# Strain relaxation at fixed thread density

We modelled a 130 s anneal of mismatched layers with parameters close to those of Si$_{0.7}$Ge$_{0.3}$ on Si. Above about 7 nm, the solid curves in Fig. 1 fall with thickness and then flatten. This flattening does not mark the approach to equilibrium: at 753 K, the gap to the dashed curve widens from 0.63% strain at 40 nm to 0.82% at 300 nm.

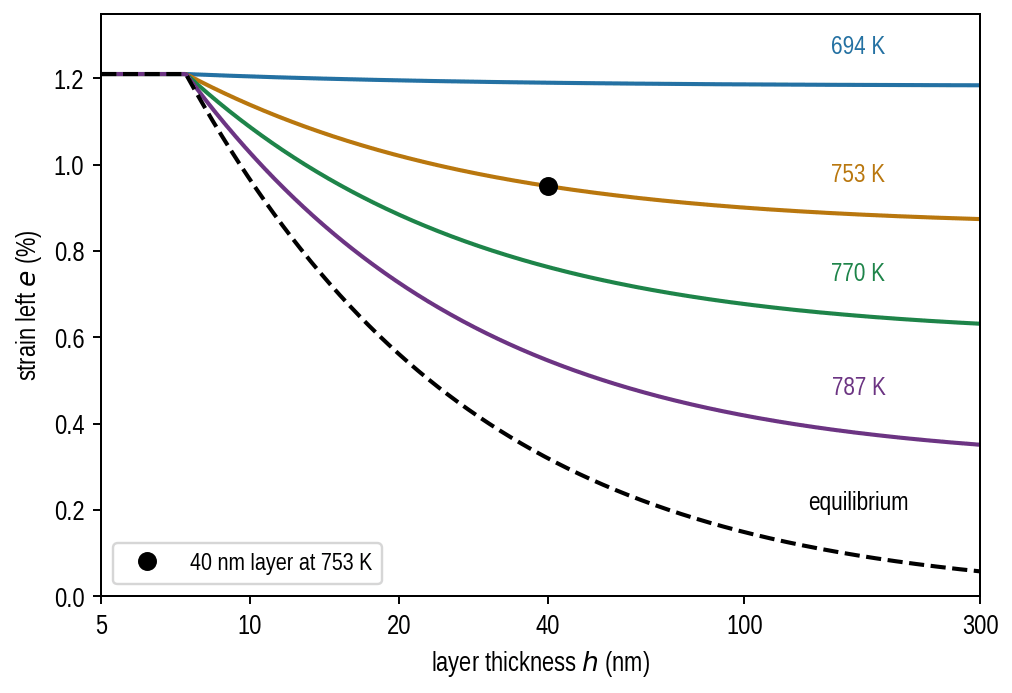

**Figure 1.** Calculated strain $e$ left after 130 s against layer thickness $h$ (logarithmic axis), for four anneal temperatures (solid) and at equilibrium (dashed). The thread density is fixed at $8.2\times10^{7}$ cm$^{-2}$. The dot marks a 40 nm layer at 753 K.

The relieved share of the excess strain is nevertheless the same at both thicknesses: $(1.21-0.95)/(1.21-0.32)\approx0.29$ at 40 nm and $(1.21-0.87)/(1.21-0.06)\approx0.30$ at 300 nm, equal within reading error. Thread velocity is proportional to excess stress, so with a fixed thread density the excess strain decays exponentially at a rate independent of $h$. Thickness sets only the equilibrium end point; the plateau is a kinetic limit, set by temperature and time. Dislocation multiplication or blocking would change the thread density or its mobile share, and this common scaling need not then survive.

Cost: the run behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
